# Choosing the energy that finds the most target electrons

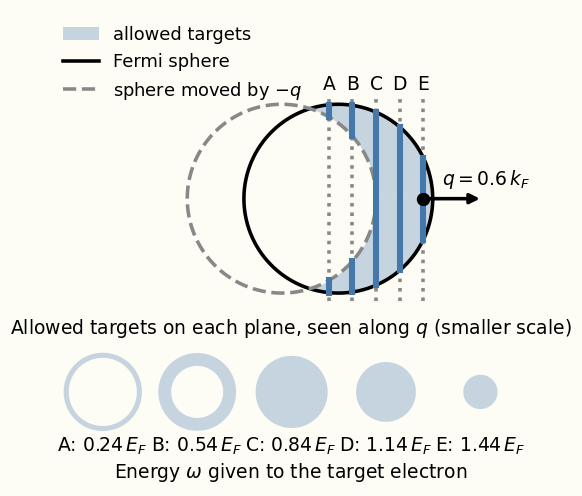

Suppose a probe gives electrons a fixed momentum $q=0.6\,k_F$. Which energy transfer $\omega$ finds the most targets?

1. In a free-electron gas at zero temperature, the filled states form a sphere of radius $k_F$. A target must start inside it and land outside, in an empty state. Moving the sphere by $-q$ marks the starts that would land on filled states. Removing them leaves the blue crescent.

2. Measure momentum in $k_F$ and energy in $E_F$, the energy at the sphere's surface. A target with momentum $p$ gains $\omega=(\mathbf p+\mathbf q)^2-p^2=q^2+2qp_z$, where $p_z$ is its component along $q$. Each energy therefore selects one flat plane.

3. On planes A and B, the dashed sphere cuts a hole in the disc of filled states. The ring left over has area $\pi[(p_z+q)^2-p_z^2]=\pi\omega$, so more energy means more targets.

4. Once the hole has closed, only the outer circle matters, and it shrinks towards E.

So choose the plane that just touches the dashed sphere's right-hand edge, and read its energy below the discs. For any other $q<k_F$, the same contact gives $\omega=2q-q^2$: at $q=0.5$, set $\omega=0.75\,E_F$.

This maximises available targets; screening also affects how strongly they absorb.